\section*{Pair correlation, bunching and antibunching in ideal quantum gases}

\textbf{Problem.} An ideal gas of bosons or fermions with $g_s$ internal states is in grand canonical equilibrium.
(a) Prove that its normally ordered averages factorise into averages of pairs of operators.
(b) Express the $m$-body correlation function through the Fourier transform of the occupation numbers.
(c) Find the pair correlation $g(r)$, its bounds and its volume integral.
(d) Evaluate $g(r)$ at small fugacity.
(e) Evaluate $g(r)$ for fermions at $T=0$.
(f) Find the $m$-body correlation at contact.
(g) Derive the Hanbury Brown--Twiss correlation of filtered thermal light.
(h) Evaluate it for a model experiment.

\subsection*{Premises and conventions}

The particles do not interact and occupy a cubic box of volume $V$ with periodic boundary conditions. A mode $\alpha=(\mathbf k,\sigma)$ is labelled by a wave vector and an internal state $\sigma=1,\dots,g_s$. Its energy $\epsilon_{\mathbf k}$ is independent of $\sigma$. With $\eta=+1$ for bosons and $\eta=-1$ for fermions, the mode operators obey
\begin{equation}\label{eq:comm}
a_\alpha a^\dagger_{\alpha'}=\delta_{\alpha\alpha'}+\eta\,a^\dagger_{\alpha'}a_\alpha ,\qquad
a^\dagger_\alpha a^\dagger_{\alpha'}=\eta\,a^\dagger_{\alpha'}a^\dagger_\alpha .
\end{equation}
With $\beta=1/k_BT$, fugacity $z=e^{\beta\mu}$ and $N_\alpha=a^\dagger_\alpha a_\alpha$, the density operator is
\begin{equation}\label{eq:rho}
\rho=\frac1\Xi\prod_\alpha x_\alpha^{N_\alpha},\qquad x_\alpha=z\,e^{-\beta\epsilon_{\mathbf k}},
\end{equation}
where $\Xi$ makes $\mathrm{Tr}\,\rho=1$, and $\langle X\rangle=\mathrm{Tr}(\rho X)$. For bosons we require $x_\alpha<1$ in every mode, so that all moments of $N_\alpha$ converge. The limit $V\to\infty$ is taken at fixed $T$ and $\mu$. For massive bosons $\mu$ is held below the lowest mode energy, which excludes a condensate.

The field operator is
\begin{equation}\label{eq:field}
\psi_\sigma(\mathbf r)=\frac1{\sqrt V}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}\,a_{\mathbf k\sigma}.
\end{equation}
With $n=\langle N\rangle/V$ the total number density, the $m$-body correlation function is defined by
\begin{equation}\label{eq:defgm}
g_m(\mathbf r_1,\dots,\mathbf r_m)=\frac1{n^m}\sum_{\sigma_1,\dots,\sigma_m}
\bigl\langle\psi^\dagger_{\sigma_1}(\mathbf r_1)\cdots\psi^\dagger_{\sigma_m}(\mathbf r_m)\,
\psi_{\sigma_m}(\mathbf r_m)\cdots\psi_{\sigma_1}(\mathbf r_1)\bigr\rangle .
\end{equation}
The normal order, with creation operators on the left, removes the correlation of a particle with itself. Thus $n^mg_m$ is the density of ordered $m$-tuples of distinct particles, counted without regard to their internal states. The pair correlation is $g=g_2$.

\subsection*{(a) Wick factorisation}

\emph{Step 1: moving a creation operator round the trace.} The operator $a^\dagger_\alpha$ raises $N_\alpha$ by one and leaves the other occupations unchanged. Equation~\eqref{eq:rho} therefore gives $\rho\,a^\dagger_\alpha=x_\alpha a^\dagger_\alpha\rho$. For any product $X$ of mode operators, the cyclic property of the trace then yields
\begin{equation}\label{eq:cyc}
\langle a^\dagger_\alpha X\rangle=x_\alpha\,\mathrm{Tr}(a^\dagger_\alpha\rho X)=x_\alpha\langle X a^\dagger_\alpha\rangle .
\end{equation}

\emph{Step 2: one pair of operators.} Put $X=a_{\alpha'}$ and use \eqref{eq:comm} on the right. This gives $\langle a^\dagger_\alpha a_{\alpha'}\rangle=x_\alpha(\delta_{\alpha\alpha'}+\eta\langle a^\dagger_\alpha a_{\alpha'}\rangle)$, whose solution is
\begin{equation}\label{eq:occ}
\langle a^\dagger_\alpha a_{\alpha'}\rangle=\delta_{\alpha\alpha'}\,n_\alpha,\qquad
n_\alpha=\frac{x_\alpha}{1-\eta x_\alpha}=\frac1{z^{-1}e^{\beta\epsilon_{\mathbf k}}-\eta}\equiv n_{\mathbf k}.
\end{equation}
These are the Bose--Einstein and Fermi--Dirac occupation numbers.

\emph{Step 3: a recursion for $m$ pairs.} Define
\begin{equation}\label{eq:W}
W_m=\langle a^\dagger_{\alpha_1}X\rangle,\qquad
X=a^\dagger_{\alpha_2}\cdots a^\dagger_{\alpha_m}\,a_{\alpha'_m}\cdots a_{\alpha'_1}.
\end{equation}
In the product $Xa^\dagger_{\alpha_1}$, move $a^\dagger_{\alpha_1}$ to the left one place at a time by means of \eqref{eq:comm}. Every exchange gives a factor $\eta$. The operator reaches $a_{\alpha'_j}$ after $j-1$ exchanges, and passing it produces an extra term containing $\delta_{\alpha_1\alpha'_j}$. It arrives at the left end after $2m-1$ exchanges, and $\eta^{2m-1}=\eta$. Hence
\begin{equation}\label{eq:move}
Xa^\dagger_{\alpha_1}=\sum_{j=1}^m\eta^{j-1}\delta_{\alpha_1\alpha'_j}X_j+\eta\,a^\dagger_{\alpha_1}X ,
\end{equation}
where $X_j$ is $X$ with $a_{\alpha'_j}$ omitted. Average \eqref{eq:move}, multiply by $x_{\alpha_1}$ and use \eqref{eq:cyc}. The left side becomes $W_m$ and the last term becomes $\eta x_{\alpha_1}W_m$. Solving for $W_m$ and using \eqref{eq:occ}, we obtain
\begin{equation}\label{eq:rec}
W_m=\frac{x_{\alpha_1}}{1-\eta x_{\alpha_1}}\sum_{j=1}^m\eta^{j-1}\delta_{\alpha_1\alpha'_j}\langle X_j\rangle
=\sum_{j=1}^m\eta^{j-1}\langle a^\dagger_{\alpha_1}a_{\alpha'_j}\rangle\,\langle X_j\rangle .
\end{equation}

\emph{Step 4: induction.} Let $K$ be the $m\times m$ matrix with entries $K_{ij}=\langle a^\dagger_{\alpha_i}a_{\alpha'_j}\rangle$. We claim that $W_m$ is the permanent of $K$ for bosons and its determinant for fermions. For $m=1$ this is the definition of $K$. Each $X_j$ has the form of the operator in $W_{m-1}$, so by the induction hypothesis $\langle X_j\rangle$ is the permanent or determinant of $K$ with row $1$ and column $j$ struck out. Equation~\eqref{eq:rec} is then the Laplace expansion along the first row, and the claim follows:
\begin{equation}\label{eq:wick}
\bigl\langle a^\dagger_{\alpha_1}\cdots a^\dagger_{\alpha_m}a_{\alpha'_m}\cdots a_{\alpha'_1}\bigr\rangle
=\sum_{P}\eta^{P}\prod_{i=1}^m\bigl\langle a^\dagger_{\alpha_i}a_{\alpha'_{P(i)}}\bigr\rangle .
\end{equation}
The sum runs over the $m!$ permutations $P$, and $\eta^P$ equals $1$ for even and $\eta$ for odd permutations. This is Wick's theorem for the state \eqref{eq:rho}. The proof allows mode labels to coincide, and it makes no use of the dimension of space or of the form of $\epsilon_{\mathbf k}$.

\subsection*{(b) Correlations in space}

Both sides of \eqref{eq:wick} are linear in each of the $2m$ operators separately. The equation therefore remains true when each annihilation operator is replaced by a linear combination of annihilation operators, and likewise for the creation operators. In particular it holds for the fields \eqref{eq:field}.

By \eqref{eq:field} and \eqref{eq:occ}, the average of one pair of fields is
\begin{equation}\label{eq:pairfield}
\langle\psi^\dagger_\sigma(\mathbf r)\psi_{\sigma'}(\mathbf r')\rangle
=\frac{\delta_{\sigma\sigma'}}{V}\sum_{\mathbf k}n_{\mathbf k}\,e^{-i\mathbf k\cdot(\mathbf r-\mathbf r')}
=\frac{\delta_{\sigma\sigma'}}{g_s}\,G_1(\mathbf r-\mathbf r').
\end{equation}
Here $G_1$ is the one-body density matrix summed over internal states:
\begin{equation}\label{eq:G1}
G_1(\mathbf r)=\frac{g_s}{V}\sum_{\mathbf k}n_{\mathbf k}\,e^{-i\mathbf k\cdot\mathbf r}
\;\longrightarrow\;g_s\int\frac{d^3k}{(2\pi)^3}\,n_{\mathbf k}\,e^{-i\mathbf k\cdot\mathbf r}\qquad(V\to\infty).
\end{equation}
With this convention $G_1(0)=n$. Define $\gamma(\mathbf r)=G_1(\mathbf r)/n$. Since the $n_{\mathbf k}$ are real and non-negative,
\begin{equation}\label{eq:gamprop}
\gamma(0)=1,\qquad\gamma(-\mathbf r)=\gamma(\mathbf r)^*,\qquad|\gamma(\mathbf r)|\le1,
\end{equation}
the last by the triangle inequality.

Write $\gamma_{ij}=\gamma(\mathbf r_i-\mathbf r_j)$. Inserting \eqref{eq:wick} and \eqref{eq:pairfield} into \eqref{eq:defgm} gives
\begin{equation}\label{eq:gmspin}
g_m=\frac1{g_s^m}\sum_{\sigma_1,\dots,\sigma_m}\sum_P\eta^P\prod_{i=1}^m\delta_{\sigma_i\sigma_{P(i)}}\gamma_{iP(i)} .
\end{equation}
For each assignment of internal states, the sum over $P$ is the permanent or determinant of the matrix $\delta_{\sigma_i\sigma_j}\gamma_{ij}$.

To sum over internal states, decompose $P$ into its $C(P)$ cycles, counting fixed points as cycles. The Kronecker symbols force $\sigma$ to be constant along each cycle, so the sum gives $g_s^{C(P)}$. A cycle of length $l$ is a product of $l-1$ transpositions, so $\eta^P=\eta^{m-C(P)}$. The result is
\begin{equation}\label{eq:gm}
\boxed{\,g_m=\sum_P\Bigl(\frac{\eta}{g_s}\Bigr)^{m-C(P)}\prod_{i=1}^m\gamma_{iP(i)}\,}
\end{equation}
For a one-component gas, $g_s=1$, this reduces to
\begin{equation}\label{eq:permdet}
g_m=\mathrm{per}\,[\gamma_{ij}]\quad\text{(bosons)},\qquad g_m=\det[\gamma_{ij}]\quad\text{(fermions)}.
\end{equation}

\subsection*{(c) The pair correlation}

For $m=2$ there are two permutations. The identity has two cycles and contributes $1$. The transposition has one cycle and contributes the exchange term $(\eta/g_s)\gamma_{12}\gamma_{21}$. By \eqref{eq:gamprop}, $\gamma_{12}\gamma_{21}=|\gamma_{12}|^2$, so with $\mathbf r=\mathbf r_1-\mathbf r_2$
\begin{equation}\label{eq:g2}
\boxed{\,g(\mathbf r)=1+\frac{\eta}{g_s}\left|\frac{G_1(\mathbf r)}{n}\right|^2\,}
\end{equation}
The factor $1/g_s$ arises because $g_s$ of the $g_s^2$ pairs $(\sigma_1,\sigma_2)$ in \eqref{eq:gmspin} have equal internal states and carry an exchange term.

The bound on $|\gamma|$ gives
\begin{equation}\label{eq:bounds}
1\le g\le1+\frac1{g_s}\quad\text{(bosons)},\qquad 1-\frac1{g_s}\le g\le1\quad\text{(fermions)}.
\end{equation}
Independently placed particles would have $g=1$. Bosons therefore show an excess of close pairs, called bunching, and fermions a deficit, called antibunching. The contact value $g(0)=1+\eta/g_s$ is independent of temperature and density. In the infinite system with integrable $n_{\mathbf k}$, the Riemann--Lebesgue lemma gives $\gamma\to0$, and hence $g\to1$, as $r\to\infty$.

The plane waves are orthogonal in the box, so $\int_V|G_1|^2d^3r=(g_s^2/V)\sum_{\mathbf k}n_{\mathbf k}^2$. Integration of \eqref{eq:g2} then gives the sum rule
\begin{equation}\label{eq:sumrule}
n\int_V[g(\mathbf r)-1]\,d^3r=\eta\,\frac{\sum_{\mathbf k}n_{\mathbf k}^2}{\sum_{\mathbf k}n_{\mathbf k}} .
\end{equation}
The left side is the mean number of excess particles around a given particle. The definition \eqref{eq:defgm} also implies $\langle N(N-1)\rangle=n^2V\int_Vg\,d^3r$. Combining this with \eqref{eq:sumrule} gives the variance of the particle number,
\begin{equation}\label{eq:var}
\langle N^2\rangle-\langle N\rangle^2=g_s\sum_{\mathbf k}n_{\mathbf k}(1+\eta\,n_{\mathbf k}),
\end{equation}
which lies above the Poisson value $\langle N\rangle$ for bosons and below it for fermions.

\subsection*{(d) Small fugacity}

In parts (d) and (e) the particles have mass $M$ and energy $\epsilon_{\mathbf k}=\hbar^2k^2/2M$, and $V\to\infty$. With the thermal wavelength $\lambda=(2\pi\hbar^2/Mk_BT)^{1/2}$ we have $\beta\epsilon_{\mathbf k}=\lambda^2k^2/4\pi$. For $z<1$ the occupation \eqref{eq:occ} is an absolutely convergent geometric series,
\begin{equation}\label{eq:series}
n_{\mathbf k}=\sum_{p=1}^\infty\eta^{p-1}z^p\,e^{-p\lambda^2k^2/4\pi}.
\end{equation}
The Fourier transform of each term is a product of three Cartesian integrals. Completing the square in each gives
\begin{equation}\label{eq:gauss}
\int_{-\infty}^\infty\frac{dk_x}{2\pi}\,e^{-p\lambda^2k_x^2/4\pi-ik_xr_x}=\frac1{\lambda\sqrt p}\,e^{-\pi r_x^2/p\lambda^2}.
\end{equation}
Inserting \eqref{eq:series} and \eqref{eq:gauss} into \eqref{eq:G1}, we find
\begin{equation}\label{eq:G1series}
G_1(r)=\frac{g_s}{\lambda^3}\sum_{p=1}^\infty\frac{\eta^{p-1}z^p}{p^{3/2}}\,e^{-\pi r^2/p\lambda^2}.
\end{equation}
At $r=0$ this reads $n\lambda^3/g_s=z+O(z^2)$, so the condition $z\ll1$ is equivalent to $n\lambda^3\ll g_s$. Dividing \eqref{eq:G1series} by its value at $r=0$ and expanding in $z$ gives
\begin{equation}\label{eq:gamz}
\gamma(r)=e^{-\pi r^2/\lambda^2}+\frac{\eta z}{2^{3/2}}\Bigl(e^{-\pi r^2/2\lambda^2}-e^{-\pi r^2/\lambda^2}\Bigr)+O(z^2).
\end{equation}
The remainder is uniform in $r$, because every exponential in \eqref{eq:G1series} lies between $0$ and $1$. Squaring doubles the exponent of the leading term, and \eqref{eq:g2} becomes
\begin{equation}\label{eq:dilute}
\boxed{\,g(r)=1+\frac{\eta}{g_s}\,e^{-2\pi r^2/\lambda^2}+O(z)\,}
\end{equation}
The range of the correlation is set by $\lambda$. Its height stays $1/g_s$ as $z\to0$, while its integrated weight, $\eta\,n\lambda^3/(2^{3/2}g_s)$ to leading order, vanishes in proportion to $z$.

Inserting the full series \eqref{eq:G1series} into \eqref{eq:g2} gives $g(r)$ at any $z<1$, and the figure compares the result with the limit \eqref{eq:dilute} for a one-component gas, $g_s=1$. As $z\to0$ the bunching peak of the bosons and the exchange hole of the fermions are mirror images about $g=1$. At larger fugacity the peak widens and the hole narrows on the scale of $\lambda$, while the contact values stay at $2$ and $0$.

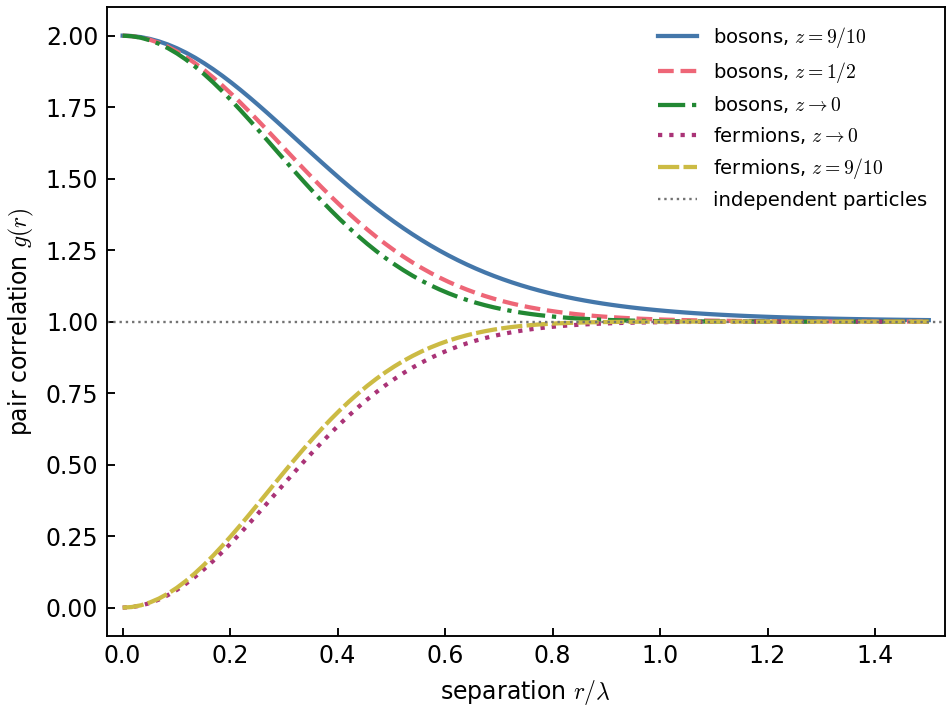

\subsection*{(e) Fermions at zero temperature}

Let $T\to0$ at fixed $\mu=\hbar^2k_F^2/2M>0$. Then \eqref{eq:occ} tends to $1$ for $k<k_F$ and to $0$ for $k>k_F$, and \eqref{eq:G1} at $r=0$ gives $n=g_sk_F^3/6\pi^2$. The angular integral of $e^{-i\mathbf k\cdot\mathbf r}$ is $4\pi\sin(kr)/kr$. With $y=k_Fr$, one integration by parts gives
\begin{equation}\label{eq:G1F}
G_1(r)=\frac{g_s}{2\pi^2r}\int_0^{k_F}k\sin(kr)\,dk=\frac{g_s}{2\pi^2r^3}\,(\sin y-y\cos y).
\end{equation}
In terms of the spherical Bessel function $j_1(y)=(\sin y-y\cos y)/y^2$, division by $n$ gives $\gamma=3j_1(y)/y$. Therefore
\begin{equation}\label{eq:fermi}
\boxed{\,g(r)=1-\frac1{g_s}\left[\frac{3j_1(k_Fr)}{k_Fr}\right]^2\,}
\end{equation}
The Taylor series of the sine and cosine give $\gamma=1-y^2/10+O(y^4)$, so that near contact
\begin{equation}\label{eq:hole}
g(r)=1-\frac1{g_s}+\frac{(k_Fr)^2}{5g_s}+O(y^4).
\end{equation}
At larger distances $g$ touches $1$ at each positive zero of $j_1$, and $1-g$ decays with an envelope proportional to $y^{-4}$. Since $n_{\mathbf k}^2=n_{\mathbf k}$ at $T=0$, the right side of \eqref{eq:sumrule} equals $-1$. The exchange hole around a fermion thus lacks one particle, whatever the value of $g_s$.

\subsection*{(f) Higher correlations and their contact values}

For $m=3$ the permutations are the identity, three transpositions and two cycles of length three. The two long cycles give complex conjugate products, so \eqref{eq:gm} reads
\begin{equation}\label{eq:g3}
g_3=1+\frac{\eta}{g_s}\bigl(|\gamma_{12}|^2+|\gamma_{23}|^2+|\gamma_{31}|^2\bigr)+\frac2{g_s^2}\,\mathrm{Re}\,(\gamma_{12}\gamma_{23}\gamma_{31}).
\end{equation}

At contact all positions coincide and every $\gamma_{ij}$ equals $1$. With $w=\eta/g_s$, equation~\eqref{eq:gm} becomes $S_m=\sum_Pw^{m-C(P)}$. Each permutation of $m$ objects arises from one permutation of $m-1$ objects by adding the last object in one of two ways. The object may form a cycle of its own, which leaves $m-C$ unchanged. Otherwise it is inserted into an existing cycle after one of the $m-1$ other objects, which raises $m-C$ by one. Hence $S_m=[1+(m-1)w]\,S_{m-1}$ with $S_1=1$, and
\begin{equation}\label{eq:contact}
\boxed{\,g_m(\text{contact})=\prod_{j=0}^{m-1}\Bigl(1+\frac{\eta j}{g_s}\Bigr)\,}
\end{equation}
For one-component thermal bosons the product is $m!$. For fermions it contains a vanishing factor as soon as $m>g_s$, so the density for finding more than $g_s$ fermions at one point is zero, as the Pauli principle requires.

\subsection*{(g) Filtered thermal light}

\emph{Premises.} A black body at temperature $T$ feeds a beam with one transverse mode and $g_s$ equally populated polarisations: $g_s=1$ behind an ideal polariser and $g_s=2$ without it. The beam is quantised on a length $L$, so its mode frequencies $\nu>0$ are spaced by $c/L$. The modes are in the state \eqref{eq:rho} with $\eta=+1$ and $\mu=0$, and their occupation is $n_B(\nu)=1/(e^{h\nu/k_BT}-1)$. The beam passes a linear, passive filter that treats both polarisations alike and emits nothing into its pass band. A balanced beam splitter, whose second input is empty, then divides it between two detectors. Each detector has efficiency $q$ and no dead time, and the counting rates are taken to be proportional to the normally ordered products of the fields at the detectors.

\emph{The filter preserves the factorisation.} It maps each mode operator $a$ to $b=\mathcal A(\nu)\,a+\mathcal B(\nu)\,v$, where $|\mathcal A|^2+|\mathcal B|^2=1$ and $v$ annihilates an empty mode. In a normally ordered average, every term containing $v$ or $v^\dagger$ vanishes, because the operator acts on the vacuum. Each $b$ may therefore be replaced by $\mathcal A\,a$. By linearity, \eqref{eq:wick} holds for the $b$ operators, with the occupation
\begin{equation}\label{eq:f}
f(\nu)=|\mathcal A(\nu)|^2\,n_B(\nu).
\end{equation}

\emph{Correlation in time.} At a fixed plane behind the filter the field is $\psi_\sigma(t)=L^{-1/2}\sum_\nu b_{\nu\sigma}e^{-2\pi i\nu t}$. It is a linear combination of annihilation operators, so parts (b) and (f) and equation~\eqref{eq:g2} apply with times in place of positions. The photon flux $\Phi$ is $c$ times the number of photons per unit length. For $L\to\infty$ we have $(c/L)\sum_\nu\to\int d\nu$, and thus
\begin{equation}\label{eq:flux}
\Phi=g_s\int f(\nu)\,d\nu,\qquad
\gamma(\tau)=\frac{\int f(\nu)\,e^{-2\pi i\nu\tau}\,d\nu}{\int f(\nu)\,d\nu},\qquad
g(\tau)=1+\frac{|\gamma(\tau)|^2}{g_s}.
\end{equation}
By the argument used for the filter, the beam splitter and the detector efficiency together multiply each field by a factor of modulus $\sqrt{q/2}$. Each detector then counts at the rate $R=q\Phi/2$. Pairs of counts, one in each detector, with delay between $\tau$ and $\tau+d\tau$ occur at the rate $R^2g(\tau)\,d\tau$.

\emph{Gaussian pass band.} Take $|\mathcal A|^2=\exp[-(\nu-\nu_0)^2/2s^2]$ for $|\nu-\nu_0|\le8s$, and zero outside. The full width at half maximum is $\Delta\nu=2\sqrt{2\ln2}\,s$. Differentiation of $n_B$, together with $n_B\le k_BT/h\nu$, gives
\begin{equation}\label{eq:slope}
\left|\frac{d\ln n_B}{d\nu}\right|=\frac h{k_BT}\,(1+n_B)\le\frac h{k_BT}+\frac1\nu .
\end{equation}
We assume a narrow band, $8s\ll\nu_0$ and $8hs\ll k_BT$. By \eqref{eq:slope} we may then replace $n_B$ by $n_0=n_B(\nu_0)$. We also extend the Gaussian integrals over the whole real line, and check both replacements in part (h). Completing the square in \eqref{eq:flux} gives $\Phi=g_sn_0\sqrt{2\pi}\,s$ and $\gamma(\tau)=\exp(-2\pi i\nu_0\tau-2\pi^2s^2\tau^2)$.

Define the coherence time by
\begin{equation}\label{eq:tauc}
\tau_c=\int_{-\infty}^\infty|\gamma(\tau)|^2\,d\tau=\frac1{2\sqrt\pi\,s}=\sqrt{\frac{2\ln2}{\pi}}\;\frac1{\Delta\nu}.
\end{equation}
The Hanbury Brown--Twiss correlation and the flux are then
\begin{equation}\label{eq:hbt}
\boxed{\,g(\tau)=1+\frac1{g_s}\,e^{-\pi\tau^2/\tau_c^2}\,}\qquad\Phi=\frac{g_sn_0}{\sqrt2\,\tau_c}.
\end{equation}
Within the narrow-band premise, the filter fixes the width of the bunching peak and the number of polarisations fixes its height. The source temperature cancels from $g$ and enters the flux through $n_0$.

\emph{Timing errors.} Let the recorded delay differ from the true one by an independent Gaussian error of zero mean and standard deviation $s_t$. The recorded correlation is the convolution of $g$ with this normalised distribution. The peak in \eqref{eq:hbt} is a Gaussian of area $\tau_c/g_s$ and variance $\tau_c^2/2\pi$. Convolution keeps the area and adds the variances, so
\begin{equation}\label{eq:obs}
g_{\mathrm{rec}}(\tau)=1+\frac1{g_s}\,\frac{\tau_c}{\tau_w}\,e^{-\pi\tau^2/\tau_w^2},\qquad
\tau_w=\sqrt{\tau_c^2+2\pi s_t^2}.
\end{equation}
The rate of coincidences in excess of the uncorrelated background is independent of $s_t$:
\begin{equation}\label{eq:excess}
R_{\mathrm{ex}}=R^2\int_{-\infty}^\infty[g_{\mathrm{rec}}(\tau)-1]\,d\tau=\frac{R^2\tau_c}{g_s}=\frac{q^2g_sn_0^2}{8\tau_c}.
\end{equation}

\subsection*{(h) Numerical illustration}

The source has a temperature of 3000 K, and the pass band is centred on a vacuum wavelength of 550 nm. The assumed parameters of the model apparatus are a filter width $\Delta\nu$ of 100 GHz, an efficiency $q$ of 0.5 and a timing error $s_t$ of 30 ps. The results below belong to this model.

The centre frequency $\nu_0$ is 545 THz, so $h\nu_0/k_BT$ equals 8.72 and the occupation $n_0$ is 1.63 × 10⁻⁴. The width $s$ is 42.5 GHz. Equation~\eqref{eq:tauc} gives a coherence time $\tau_c$ of 6.64 ps, and \eqref{eq:obs} gives a recorded width $\tau_w$ of 75.5 ps. Numerical integration of \eqref{eq:flux}, with the frequency dependence of $n_B$ and the band edges retained, reproduces the values of $\Phi$ and $|\gamma(\tau_c)|^2$ that follow from \eqref{eq:hbt} to better than one part in $10^6$.

Equations \eqref{eq:contact}, \eqref{eq:hbt}, \eqref{eq:obs} and \eqref{eq:excess} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Polarised, $g_s=1$ & Unpolarised, $g_s=2$\\
\hline
Flux $\Phi$ (s$^{-1}$) & 1.74 × 10⁷ & 3.48 × 10⁷\\
Rate per detector $R$ (s$^{-1}$) & 4.35 × 10⁶ & 8.69 × 10⁶\\
$g(0)$ & $2$ & $3/2$\\
$g(\tau_c/2)$ & 1.456 & 1.228\\
$g(\tau_c)$ & 1.043 & 1.022\\
$g_3$ at equal times & $6$ & $3$\\
$g_{\mathrm{rec}}(0)$ & 1.088 & 1.044\\
Excess coincidences $R_{\mathrm{ex}}$ (s$^{-1}$) & 126 & 251\\
\hline
\end{tabular}
\end{center}

Removing the polariser doubles the flux and halves the height of the peak, so by \eqref{eq:excess} it doubles the excess coincidence rate. The timing errors widen the peak by the factor $\tau_w/\tau_c$, here 11.4, and lower it by the same factor. For polarised light the bosonic contact value $g(0)=2$ is therefore recorded as a peak 8.80 per cent above the uncorrelated background, containing 126 excess coincidences per second.